# Gel dose of a cluster resist: are ligands lost one at a time?

The mean-field gel dose of a metal-oxide cluster resist assumes that the ligands of one cluster are activated independently. If a single event can activate several ligands of the same cluster, the gel dose falls. This page derives the first correction and evaluates it for a Zr6 methacrylate oxo cluster with 12 carboxylates.

## Model and conventions

- Each cluster has $f\ge 3$ equivalent ligand sites, and the film holds $n$ clusters per volume.
- $E$ is the dose, taken as uniform through the film. A site is activated with probability $p=1-e^{-CE}$.
- Activated sites condense in pairs. Their concentration obeys $da/dt=-ka^2$ with $a(0)=a_0=fpn$, so the converted fraction is
$$x=\frac{k a_0 t}{1+k a_0 t}.$$
- Partners are drawn at random from all activated sites in the film, and finite molecules contain no closed loops.
- Condensation is the one crosslinking reaction in the model. Reactions of the methacrylate double bonds are left out.

## Where independence enters

Let $m$ be the number of activated sites on a cluster. Follow a bond into a cluster. The site at its end is a random activated site, so the cluster is reached with a weight proportional to $m$. It offers $m-1$ further activated sites, each bonded with probability $x$. The mean number of onward bonds is therefore $x\langle m(m-1)\rangle/\langle m\rangle$, and the gel point is where this number reaches 1.

Now let $P_2$ be the probability that two given sites of one cluster are both activated. Counting sites and ordered pairs gives $\langle m\rangle=fp$ and $\langle m(m-1)\rangle=f(f-1)P_2$. The gel condition becomes

$$x\,(f-1)\,\frac{P_2}{p}=1. \tag{1}$$

Up to here nothing has been said about independence. It enters in one substitution, $P_2=p^2$, which turns (1) into $(f-1)px=1$. For complete condensation, $ka_0t\to\infty$ and $x\to1$, the critical activation is $p_0=1/(f-1)$ and the gel dose is

$$E_0=-\frac{1}{C}\ln\!\left(1-\frac{1}{f-1}\right). \tag{2}$$

## Dropping the assumption

Let activation come from events that strike a cluster as a Poisson process in dose. An event activates every intact site it hits, and it may hit more than one. Per unit dose, a given site is hit at rate $C$, and a given pair of sites is hit jointly at rate $c_2$, the same for every pair. Define

$$\beta=\frac{(f-1)\,c_2}{C}.$$

This is the mean number of other sites on the cluster that are hit by an event hitting a given site. If events hit at most two sites, $\beta$ is the fraction of the hits on a site that are shared with a second one.

The single-site law $p=1-e^{-CE}$ is unchanged for any $\beta$. A curve of mean ligand loss against dose thus fixes $C$ but carries no information on $\beta$.

The pair probability does change. Events that hit at least one of two given sites arrive at rate $2C-c_2$, because joint hits must be counted once. Both sites are intact with probability $e^{-(2C-c_2)E}$. With $y=CE$ and $u=e^{-y}$, inclusion–exclusion gives

$$P_2=1-2u+e^{-[2-\beta/(f-1)]\,y}=p^2+u^2\left(e^{\beta y/(f-1)}-1\right). \tag{3}$$

The last term is the contribution that independence discards. It is positive for $\beta>0$: at the same mean activation, a cluster holds on average more pairs of activated sites.

## The first correction

Set $x=1$, insert (3) into (1) and keep terms of first order in $\beta$:

$$(f-1)\,p+\beta\,\frac{u^2y}{p}=1. \tag{4}$$

Write $y=y_0+\beta y_1$ with $y_0=CE_0$, and let $u_0=1-p_0=(f-2)/(f-1)$. Since $dp/dy=u$, the activation is $p=p_0+\beta u_0y_1$ to this order. The terms of order $\beta$ in (4) are

$$(f-1)\,u_0y_1+(f-1)\,u_0^2y_0=0,$$

so $y_1=-u_0y_0$. The corrected gel dose is

$$\boxed{E_\mathrm{gel}\simeq E_0\left[1-\beta\,\frac{f-2}{f-1}\right]} \tag{5}$$

at fixed $C$. The constant $C$ cancels from the relative shift.

## Size for the Zr6 cluster

With $f=$ 12, the factor multiplying $\beta$ in (5) is 0.909. The relative drop in gel dose is thus nearly as large as $\beta$ itself.

To put doses on this, take an assumed $C$ of 0.001 m²/J. Equation (2) then gives $E_0=$ 95.3 J/m² (1 mJ/cm² is 10 J/m²). The table uses three assumed values of $\beta$. Its "full" columns solve (1) with (3) numerically at $x=1$.

| $\beta$ | full $E_\mathrm{gel}$ (J/m²) | full $E_\mathrm{gel}/E_0$ | $E_\mathrm{gel}/E_0$ from (5) |
|---|---|---|---|
| 0.1 | 86.6 | 0.908 | 0.909 |
| 0.3 | 68.6 | 0.720 | 0.727 |
| 0.5 | 49.9 | 0.524 | 0.545 |

At $\beta=$ 0.1 the gel dose drops by 9.17%, and (5) reproduces the full gel dose to better than one percent. In all three rows the full solution lies below (5), so there the linear formula understates the drop.

The limit $\beta=1$ shows where (5) must break down. As $E\to0$, the left side of (1) with $x=1$ tends to $\beta$. At $\beta=1$ the gel condition is therefore met in the limit of vanishing dose, whereas (5) still predicts $E_0/(f-1)$.

How far does the first-order formula follow the full gel dose as $\beta$ grows? The plot shows $E_\mathrm{gel}/E_0$ from both for $f=$ 12 and complete condensation, $x=1$. The curves start out together, then the full solution bends below the straight line of (5) and heads towards zero as $\beta$ approaches 1.

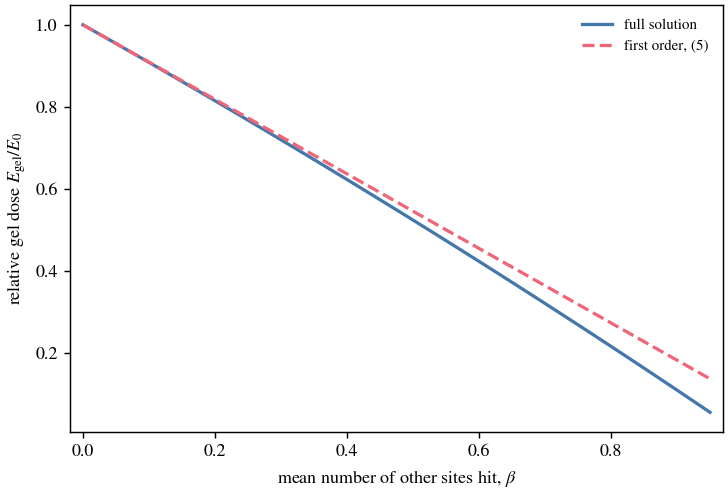

## Why a weak correlation matters

The same effect can be expressed through the correlation coefficient $\rho$ between the activation of two sites, defined by $P_2=p^2+\rho\,p(1-p)$. Condition (1) at $x=1$ then reads $(f-1)[p+\rho(1-p)]=1$, with the solution

$$p_\mathrm{gel}=\frac{p_0-\rho}{1-\rho},\qquad \frac{p_\mathrm{gel}-p_0}{p_0}=-\frac{(f-2)\,\rho}{1-\rho}, \tag{6}$$

where $\rho$ is taken at the gel dose. For small $\rho$, the relative shift in critical activation is $f-2$ times the correlation, a factor of 10.0 for this cluster.

For $\beta=$ 0.1, equation (3) gives $\rho=$ 0.00867 at $E_0$. To first order this correlation of less than one percent lowers the critical activation by 8.67%. The leverage comes from the number of sites: a bond entering a cluster can continue through any of $f-1$ others, and a small excess probability on each adds up.

## What to take away

- Independence enters the gel dose through $P_2=p^2$ alone.
- Shared hits lower the gel dose by the fraction $\beta(f-2)/(f-1)$ to first order, at fixed $C$ and complete condensation.
- Within this model, $C$ from ligand loss and a separate gel dose together give an estimate of the shared hits, $\beta\simeq(1-E_\mathrm{gel}/E_0)(f-1)/(f-2)$, when $\beta$ is small.